# Unequal site blocking: how an amine-inhibited metal line responds

**The question.** A model tungsten line corrodes at open circuit in a bath containing an amine. How do its etch rate and potential respond to a change of dose, binding strength, pH, Tafel slope or oxidant concentration? All parameters are assumed, and the results are the model's.

**What "blocking" assumes.** The surface is in a steady state at uniform potential $E$. Dissolution runs on anodic sites and one reduction on cathodic sites. Each obeys a Tafel law, with no reverse reaction, transport limit or oxide film. The amine shuts off fractions $\theta_a,\theta_c<1$ of these sites and leaves the free ones unchanged. Let $j_0$ and $E_0$ be the corrosion current density and potential of the blank, the same bath at the same pH without amine. The current magnitudes per geometric area are

$$j_a=j_0(1-\theta_a)e^{(E-E_0)/b_a},\qquad j_c=j_0(1-\theta_c)e^{-(E-E_0)/b_c}.$$

The positive slopes $b_a,b_c$ refer to a factor $e$ in current; slopes per decade are $\ln 10$ times larger.

**The step to the result.** Open circuit requires $j_a=j_c=j$. With $\Delta E=E-E_0$, taking logarithms gives

$$\Delta E\left(\frac1{b_a}+\frac1{b_c}\right)=\Lambda,\qquad \Lambda=\ln\frac{1-\theta_c}{1-\theta_a}.$$

Define $w_a=b_a/(b_a+b_c)$, $w_c=1-w_a$ and $b=b_ab_c/(b_a+b_c)$. Since $\Delta E/b_a=w_c\Lambda$, substitution into $j_a$ yields

$$\Delta E=b\Lambda,\qquad r\equiv\frac{j}{j_0}=(1-\theta_a)^{w_a}(1-\theta_c)^{w_c}.\tag{1}$$

By Faraday's law at fixed valence, $r$ is also the etch rate relative to the blank.

**Why the exponents are below one.** Anodic blocking raises the potential, which speeds up the remaining anodic sites. Of the drop in $\ln j_a$ imposed at fixed potential, the fraction $w_a$ survives.

**From dose to coverage.** Assume that the neutral amine, at concentration $c$, adsorbs on each site class by an independent Langmuir isotherm, $\theta_k=K_kc/(1+K_kc)$ for $k=a,c$. Its protonated form, with acidity exponent $\mathrm pK$, does not adsorb. An ideal, undepleted bath of total dose $c_T$ has $c=c_T/(1+10^{\mathrm pK-\mathrm{pH}})$. Because $d\ln(1-\theta_k)=-\theta_k\,d\ln(K_kc)$, equation (1) at fixed slopes gives

$$d\ln r=-w_a\theta_a\,d\ln(K_ac)-w_c\theta_c\,d\ln(K_cc),\tag{2}$$

$$d(\Delta E)=b\,[\theta_a\,d\ln(K_ac)-\theta_c\,d\ln(K_cc)].\tag{3}$$

**The reference state.** Assume $b_a$ = 25 mV, $b_c$ = 50 mV, $K_a$ = 9 m³/mol, $K_c$ = 1 m³/mol, $c_T$ = 2 mol/m³, $\mathrm pK$ = 10 and pH = 10. Then $\theta_a$ = 0.90 and $\theta_c$ = 0.50, so $r_{\rm ref}$ = 0.292 and $\Delta E_{\rm ref}$ = 26.8 mV.

**Change 1: double the dose.** Both coverages rise, so the rate falls, with logarithmic sensitivity $-(w_a\theta_a+w_c\theta_c)$ = −0.633. The potential rises because $\theta_a>\theta_c$, but the two terms of (3) partly cancel. As $c\to\infty$, the shift saturates at $b\ln(K_a/K_c)$ = 36.6 mV, while $r$ keeps falling as $1/c$.

**Changes 2 and 3: double $K_a$, or double $K_c$.** Either lowers the rate; the first raises the potential and the second lowers it. Equation (2) ranks them by $w_a\theta_a$ = 0.300 against $w_c\theta_c$ = 0.333. Stronger cathodic binding should therefore gain more, although those sites are the less covered.

**Change 4: lower the pH by one unit.** Hold slopes and binding constants fixed, and compare with the blank at the new pH. Protonation multiplies $c$ by 0.182, which acts as a dose cut: $r$ rises and $\Delta E$ falls.

**Change 5: double $b_c$.** Hold coverages fixed, and compare with a blank having the new slope. Weight passes to the less blocked reaction, so protection should weaken. Differentiating $\ln r=\ln(1-\theta_a)+w_c\Lambda$ and $\Delta E=b\Lambda$ gives

$$\frac{\partial\ln r}{\partial\ln b_c}=w_aw_c\Lambda,\qquad \frac{\partial\Delta E}{\partial\ln b_c}=w_a\Delta E.\tag{4}$$

Both are positive here: the potential shift grows while the inhibition worsens.

**Prediction against calculation.** The estimates multiply the reference derivatives (2)–(4) by the finite logarithmic step. The full values come from (1).

| Change | $r/r_{\rm ref}$, estimate | $r/r_{\rm ref}$, full | $\Delta E-\Delta E_{\rm ref}$ (mV), estimate | $\Delta E-\Delta E_{\rm ref}$ (mV), full |
|---|---|---|---|---|
| 1. Dose doubled | 0.645 | 0.616 | 4.6 | 3.9 |
| 2. $K_a$ doubled | 0.812 | 0.807 | 10.4 | 10.7 |
| 3. $K_c$ doubled | 0.794 | 0.763 | -5.8 | -6.8 |
| 4. pH lowered | 2.94 | 2.21 | -11.4 | -13.5 |
| 5. $b_c$ doubled | 1.28 | 1.24 | 6.2 | 5.4 |

The predicted signs and the ranking of changes 2 and 3 hold. In rows 1–4 the estimate of $r$ is too high because $\ln r$ is concave: its second derivative with respect to $\ln(K_kc)$ is $-w_k\theta_k(1-\theta_k)$.

The full rate (1) is compared with the estimate from (2) as the neutral amine concentration moves away from its reference value $c_{\rm ref}$ = 1 mol/m³, with Tafel slopes and binding constants fixed. On logarithmic axes the estimate is the tangent at the reference state, of slope −0.633, and the full curve bends below it on both sides, levelling off toward the blank's $r=1$ at low $c$ and steepening toward $1/c$ at high $c$. The gap is small for the doubled dose and larger for the lowered pH, which is the longer logarithmic step.

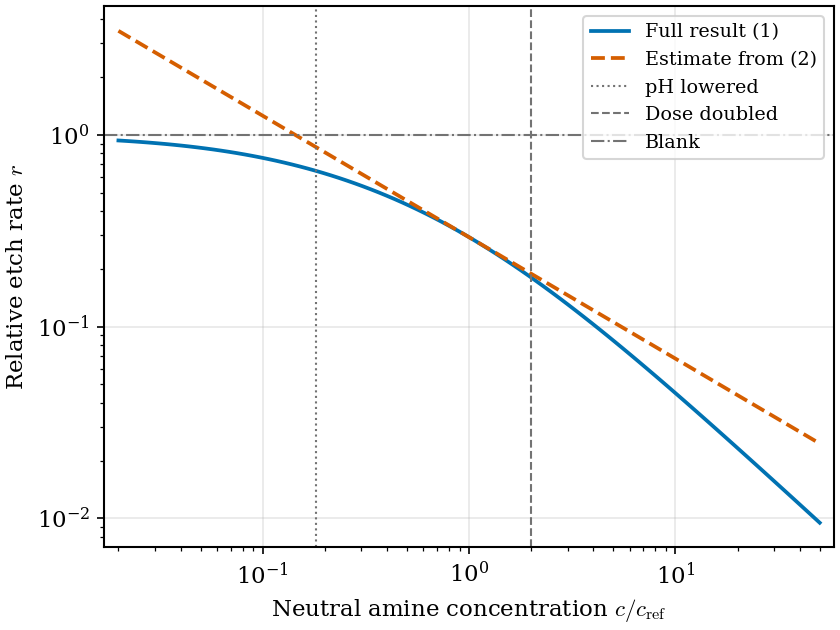

**Change 6: double the oxidant.** Assume that the reduction is first order in oxidant, and that the anodic law and coverages are unaffected. The potential must rise until dissolution matches the faster reduction. The balance behind (1), with $j_c$ doubled, multiplies the etch rate by $2^{w_c}$ = 1.59 and raises the potential by $b\ln2$ = 11.6 mV. The blank responds identically, so $r$ and $\Delta E$ stay unchanged.

**Reading the response backwards.** Rows 2 and 5 both raise $\Delta E$ yet move $r$ in opposite directions, so the potential shift alone does not rank protection. With known slopes, the pair $(r,\Delta E)$ fixes both coverages through the two Tafel laws:

$$1-\theta_a=r\,e^{-\Delta E/b_a},\qquad 1-\theta_c=r\,e^{\Delta E/b_c}.$$